# Lateral conductivity of a square via array and its response to changes

## Statement

A plate of conductivity $k_m$ is pierced by circular cylinders of radius $a$ and conductivity $k_c\ne k_m$. Their axes are normal to the plate and form an unbounded square lattice of pitch $p>2a$. The premises are:

- Heat flows by steady Fourier conduction, without sources, convection or radiation. The conductivities $k_m>0$ and $k_c\ge0$ are constant and isotropic.
- Both faces of the plate are adiabatic. The temperature $\theta$ is a function of the in-plane coordinates $x,y$, and its gradient has the periodicity of the lattice.
- Temperature and normal heat flux are continuous at the cylinder walls.

The lateral conductivity $k$ is defined by $\langle\mathbf q\rangle=-k\langle\nabla\theta\rangle$, where $\mathbf q$ is the heat flux and the brackets denote the average over a cell. The area fraction $f$ and the contrast parameter $T$ are

$$f=\frac{\pi a^2}{p^2}<\frac{\pi}{4},\qquad T=\frac{k_m+k_c}{k_m-k_c}.$$

Thus $T\ge1$ for $k_c<k_m$, and $T<-1$ for $k_c>k_m$. **Rayleigh's result** is

$$\frac{k}{k_m}=1-\frac{2f}{T+f-Cf^4/T+O(f^8)},\qquad C=\frac{3S_4^2}{\pi^4}.\tag{1}$$

The lattice sum $S_4$, defined below, is 3.1512, so that $C$ = 0.3058. The remainder refers to $f\to0$ at fixed $T$. Values called *calculated* come from (1) without the remainder, which is

$$\frac{k}{k_m}=\frac{D-f}{D+f},\qquad D=T-\frac{Cf^4}{T}.\tag{2}$$

Dropping the neighbour term $Cf^4/T$ as well gives the Maxwell form

$$\frac{k_M}{k_m}=\frac{T-f}{T+f}.\tag{3}$$

## Question and answers

A silicon plate has air-filled holes of radius 35 µm at a pitch of 100 µm. For silicon, $k_m$ = 130 W/(m K) (compiled value, Ioffe Institute). The air is represented by an assumed $k_c$ = 0.03 W/(m K), so the results are those of this model. The reference state has $f$ = 0.385, $T$ = 1.00046 and a calculated $k$ = 57.42 W/(m K).

In which direction, and by how much, does $k$ move under each of the following changes, made one at a time from the reference state?

| Change | Estimated $\Delta k/k$ (%) | Calculated $\Delta k/k$ (%) | Calculated $k$ in W/(m K) |
|---|---|---|---|
| A. Radius and pitch doubled | 0 | 0 | 57.42 |
| B. Radius raised by 10 % | −19.0 | −18.8 | 46.60 |
| C. Pitch raised by 10 % | +15.7 | +16.9 | 67.13 |
| D. Holes evacuated | −0.0417 | −0.0426 | 57.39 |
| E. Holes filled with a solid of assumed conductivity 400 W/(m K) | +235 | +237 | 193.54 |
| F. $k_m$ lowered by 20 % | −19.99 | −19.99 | 45.94 |
| G. Gradient turned to the cell diagonal | 0 | 0 | 57.42 |

## Proof of the result

### One cylinder

Let the mean gradient be $G$ along $x$, and put $z=x+iy$ with the origin on a cylinder axis. In each material $\theta$ is harmonic. With its zero at the origin it is odd in $x$ and even in $y$. In the matrix it is therefore the real part of an analytic function $w=\theta+i\psi$, which near the cylinder has the form

$$w=\sum_{n\ \mathrm{odd}}\left(A_nz^n+B_nz^{-n}\right)$$

with $n>0$ and real coefficients. Inside the cylinder, $\theta=\mathrm{Re}\sum E_nz^n$. The two wall conditions read

$$A_n+B_na^{-2n}=E_n,\qquad k_m\left(A_n-B_na^{-2n}\right)=k_cE_n.$$

Eliminating $E_n$ gives

$$A_n=TB_na^{-2n},\qquad E_n=(T+1)B_na^{-2n}.\tag{4}$$

### The lattice

For $j\ge3$ define $S_j=\sum(\mu+i\nu)^{-j}$, summed over all integer pairs $(\mu,\nu)\ne(0,0)$. Multiplication by $i$ permutes the lattice points, so $S_j$ vanishes unless $j$ is a multiple of 4. The Weierstrass zeta function of the lattice has a simple pole of unit residue on each axis. For $|z|<p$ its expansion is

$$\zeta(z)=\frac1z-\sum_{j=4,8,\dots}\frac{S_j\,z^{j-1}}{p^j}.$$

It increases by a constant $\eta$ under $z\to z+p$. Since $\zeta(iz)=-i\zeta(z)$, it increases by $-i\eta$ under $z\to z+ip$. Legendre's relation, $\eta\,(ip)-(-i\eta)\,p=2\pi i$, then fixes $\eta=\pi/p$. The derivatives of $\zeta$ are periodic.

For odd $l$, the function $\zeta^{(l-1)}/(l-1)!$ has the singular part $z^{-l}$. Subtracting these functions, with weights $B_l$, from $w$ leaves a function whose derivative is doubly periodic and free of singularities. By Liouville's theorem that derivative is a constant $g$, which is real by the symmetry in $y$. Hence

$$w=gz+\sum_{l\ \mathrm{odd}}B_l\,\frac{\zeta^{(l-1)}(z)}{(l-1)!}.\tag{5}$$

### Mean gradient and mean flux

By (5), the temperature rises across one cell by $Gp=gp+\pi B_1/p$. The cell edge $x=p/2$ lies in the matrix, where $\partial\theta/\partial x=\partial\psi/\partial y$. The heat crossing this edge per unit plate thickness is therefore $-k_m$ times the increase of $\psi$ along it, which is $gp-\pi B_1/p$. The same heat equals $-kGp$. With the scaled coefficients $b_n=B_n/(ga^{n+1})$ this gives

$$\frac{k}{k_m}=\frac{1-fb_1}{1+fb_1}.\tag{6}$$

### The coupled coefficients

Expand (5) about the origin, read off $A_n$ as the coefficient of $z^n$, and insert it in (4). With $\rho=a/p$, and with the convention $S_2=0$ because $\zeta$ has no linear term, the result for odd $n$ is

$$Tb_n+\sum_{l\ \mathrm{odd}}\binom{n+l-1}{n}S_{n+l}\,\rho^{\,n+l}\,b_l=\delta_{n1}.\tag{7}$$

The equations for $n=1$, 3 and 7 begin

$$Tb_1+3S_4\rho^4b_3+7S_8\rho^8b_7+\dots=1,$$

$$Tb_3+S_4\rho^4b_1+\dots=0,\qquad Tb_7+S_8\rho^8b_1+\dots=0.$$

By (7), $b_5$ and $b_{11}$ are of order $\rho^{12}b_1$, and the remaining coefficients are of higher order. They reach the first equation at order $\rho^{24}$ or beyond. Substitution gives

$$\frac1{b_1}=T-\frac{3S_4^2\rho^8+7S_8^2\rho^{16}}{T}+O(\rho^{24}).$$

Putting $\rho^2=f/\pi$ and inserting this in (6) proves (1). The correction to $1/b_1$ starts at $f^4$ because it takes two couplings, each proportional to $f^2$. The dipoles $B_1$ of the neighbours induce $B_3$ on each cylinder, and these act back on the dipoles.

### The constants

Differentiating $\sum_\mu(u+\mu)^{-2}=\pi^2/\sin^2\pi u$ twice and setting $u=i\nu$ sums each row $\nu\ne0$ of $S_4$. The row $\nu=0$ contributes $\pi^4/45$, so

$$S_4=\frac{\pi^4}{45}+2\pi^4\sum_{\nu=1}^{\infty}\left(\frac1{\sinh^4\pi\nu}+\frac{2}{3\sinh^2\pi\nu}\right).$$

The function $\wp=-\zeta'$ obeys $\wp''=6\wp^2-30S_4/p^4$. Comparing powers of $z$ gives $S_8=3S_4^2/7$ and $S_{12}=18S_4^3/143$, which fix the four equations (7) with $n,l\le7$. Their solution lowers $k$ below the value of (2) by a fraction 1.0 × 10⁻⁵ in the reference state. For change B, which has the largest $f$, the fraction is 9.3 × 10⁻⁵.

## Rules for the response

### Signs

Let $\kappa(x,y)$ be the local conductivity. Dirichlet's principle states that

$$kG^2=\min\left\langle\kappa\,|\nabla\theta|^2\right\rangle,\tag{8}$$

where the minimum is taken over all fields equal to $Gx$ plus a periodic function. It has three consequences.

- Raising $\kappa$ anywhere cannot lower $k$, and lowering $\kappa$ cannot raise it.
- The trial field $\theta=Gx$ gives the bound $k\le(1-f)k_m+fk_c$.
- Because the minimum is stationary in $\theta$, a small change of $k_c$ gives $\delta k=f\,\delta k_c\,\langle|\nabla\theta|^2\rangle_c/G^2$, with the average taken over a cylinder.

### Sizes

Equation (2) gives $d\ln(k/k_m)=2(f\,dD-D\,df)/(D^2-f^2)$, and the definition of $T$ gives $k_c\,\partial T/\partial k_c=(T^2-1)/2$. The logarithmic response coefficients are therefore

$$s_f=\frac{\partial\ln k}{\partial\ln f}=-\frac{2f\,(T+3Cf^4/T)}{D^2-f^2},\qquad s_c=\frac{\partial\ln k}{\partial\ln k_c}=\frac{f\,(T^2-1)(1+Cf^4/T^2)}{D^2-f^2}.\tag{9}$$

Multiplying both conductivities by one factor leaves $T$ fixed and multiplies $k$ by that factor. Hence $\partial\ln k/\partial\ln k_m=1-s_c$.

For $f<\pi/4$ one has $|D|\ge1-Cf^4>f$, so the denominators in (9) are positive. Thus $s_f$ has the sign opposite to $T$, and $s_c\ge0$. In the reference state $s_f$ = −0.936 and $s_c$ = 4.26 × 10⁻⁴.

For estimates, drop $C$ and keep the leading order in $k_c/k_m$:

$$s_f\approx-\frac{2f}{1-f^2},\qquad s_c\approx\frac{4f}{1-f^2}\,\frac{k_c}{k_m}.\tag{10}$$

These give −0.904 and 4.17 × 10⁻⁴ in the reference state.

Subtracting (3) from (2) isolates the effect of the neighbour term:

$$\frac{k-k_M}{k_m}=-\frac{2Cf^5}{T\,(D+f)(T+f)}.\tag{11}$$

The factors $D+f$ and $T+f$ have the same sign. The neighbour term therefore lowers $k$ when $k_c<k_m$ and raises it when $k_c>k_m$. In the reference state $(k-k_M)/k_M$ is −0.608 %.

## The changes in turn

### A. Radius and pitch doubled

*Reasoning.* If $\theta(x,y)$ solves the original problem, then $2\theta(x/2,y/2)$ solves the enlarged one. It has the same mean gradient and the same mean flux, so $k$ does not change.

*Calculation.* Both $f$ and $T$ keep their values, and (2) returns 57.42 W/(m K).

### B. Wider holes

*Reasoning.* A ring of silicon around each hole is replaced by air, so $k$ falls by the sign rule. Since $f\propto a^2$, the area fraction grows by 21 %. The linear estimate $\Delta k/k\approx s_f\,\Delta f/f$, with $s_f$ from (10), is −19.0 %.

*Calculation.* At $f$ = 0.466, equation (2) gives 46.60 W/(m K), a change of −18.8 %. The relative shift $(k-k_M)/k_M$ grows in magnitude and becomes −1.72 %.

### C. Larger pitch

*Reasoning.* By A, a larger pitch at fixed radius is equivalent to a smaller radius at fixed pitch, so $k$ rises. Since $f\propto p^{-2}$, the area fraction changes by −17.4 %. This step is smaller in magnitude than that in B, so the predicted gain is smaller than the loss in B. The linear estimate is +15.7 %.

*Calculation.* At $f$ = 0.318, equation (2) gives 67.13 W/(m K), a gain of 16.9 %.

### D. Evacuated holes

*Reasoning.* Removing the air lowers $\kappa$ in the holes, so $k$ falls. With $b_1=1/T$ and no higher coefficients, (4) and $G=g(1+fb_1)$ give a uniform gradient $G(T+1)/(T+f)$ inside a hole. For $T\to1$ this is $2G/(1+f)$. The third consequence of (8) then gives

$$\Delta k\approx-\frac{4fk_c}{(1+f)^2}.$$

Dividing by $k\approx k_m(1-f)/(1+f)$ gives $\Delta k/k\approx-s_c$ with $s_c$ from (10), or −0.0417 %.

*Calculation.* With $T=1$, equation (2) gives a fall of 0.0245 W/(m K), a change of −0.0426 %. By (9), an increase of the radius by 8.0 nm has the same effect to first order.

### E. A conducting filler

*Reasoning.* The assumed filler conducts better than the matrix. By (8), $k$ is then at least $k_m$ and at most the area average, 234 W/(m K). The contrast parameter becomes −1.96. Since $|T|$ is larger than before, the neighbour term is smaller in magnitude. The Maxwell form (3), applied before and after filling, predicts a gain of 235 %.

*Calculation.* Equation (2) gives 193.54 W/(m K), a gain of 237 %. The shift $(k-k_M)/k_M$ changes sign, as (11) requires, and is +0.0711 %. The coefficient $s_f$ also changes sign and is +0.411, so widening the filled vias raises $k$.

The lateral conductivity $k$ is plotted against the radius $a$ for air and for the filler, at a fixed pitch of 100 µm and $k_m$ = 130 W/(m K). Both cases start from $k_m$ at small radius, and $k$ then falls for the air-filled holes and rises for the filled vias. The Maxwell form (3) follows (2) closely and separates from it only at the largest radii, where it lies above (2) for air and below it for the filler, as (11) requires.

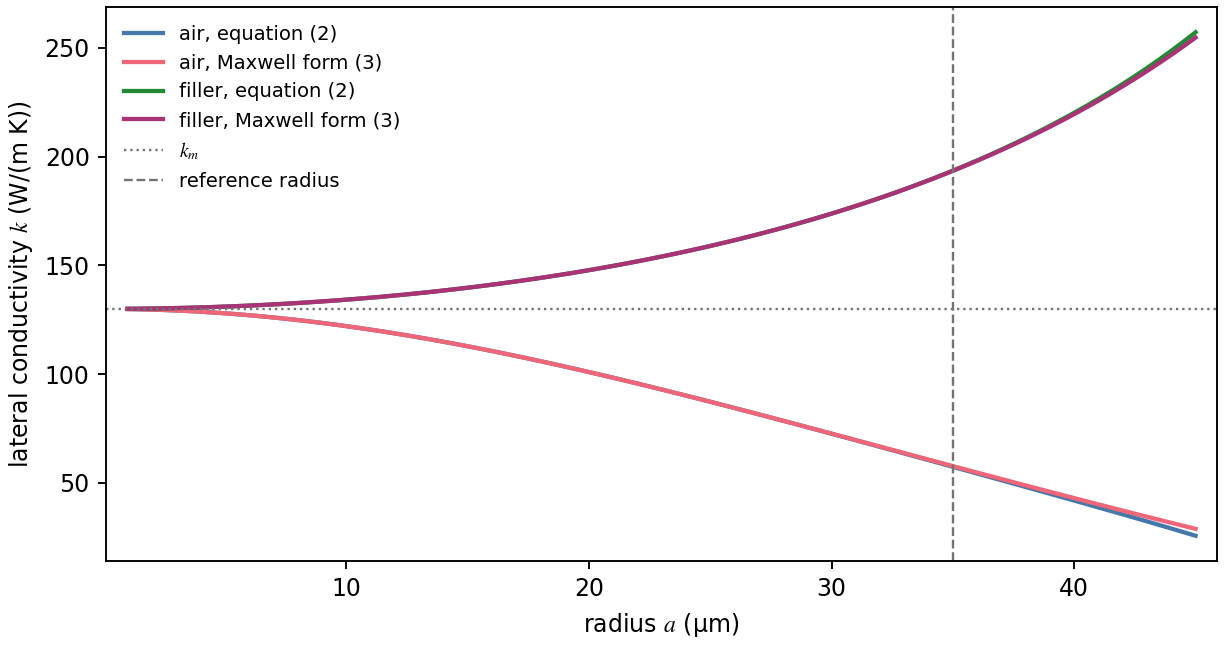

### F. A poorer matrix

*Reasoning.* Lowering both conductivities by 20 % would lower $k$ by the same percentage. Restoring $k_c$ to its original value recovers part of that loss. The estimate is $\Delta k/k\approx(1-s_c)\,\Delta k_m/k_m$, which with (10) is −19.99 %.

*Calculation.* With $k_m$ = 104 W/(m K) and $T$ = 1.00058, equation (2) gives 45.94 W/(m K), a change of −19.99 %.

### G. A different direction

*Reasoning.* By mirror symmetry, a mean gradient along $x$ drives a mean flux along $x$. A quarter turn maps the array onto itself, so the same conductivity holds along $y$. Linearity then predicts no change for any direction in the plane.

*Calculation.* A mean gradient $G(\cos\chi,\sin\chi)$ at angle $\chi$ to the $x$ axis is a superposition of these two cases. It drives the mean flux $-kG(\cos\chi,\sin\chi)$. Along the diagonal, $\chi=\pi/4$, the flux is antiparallel to the gradient and the conductivity remains 57.42 W/(m K).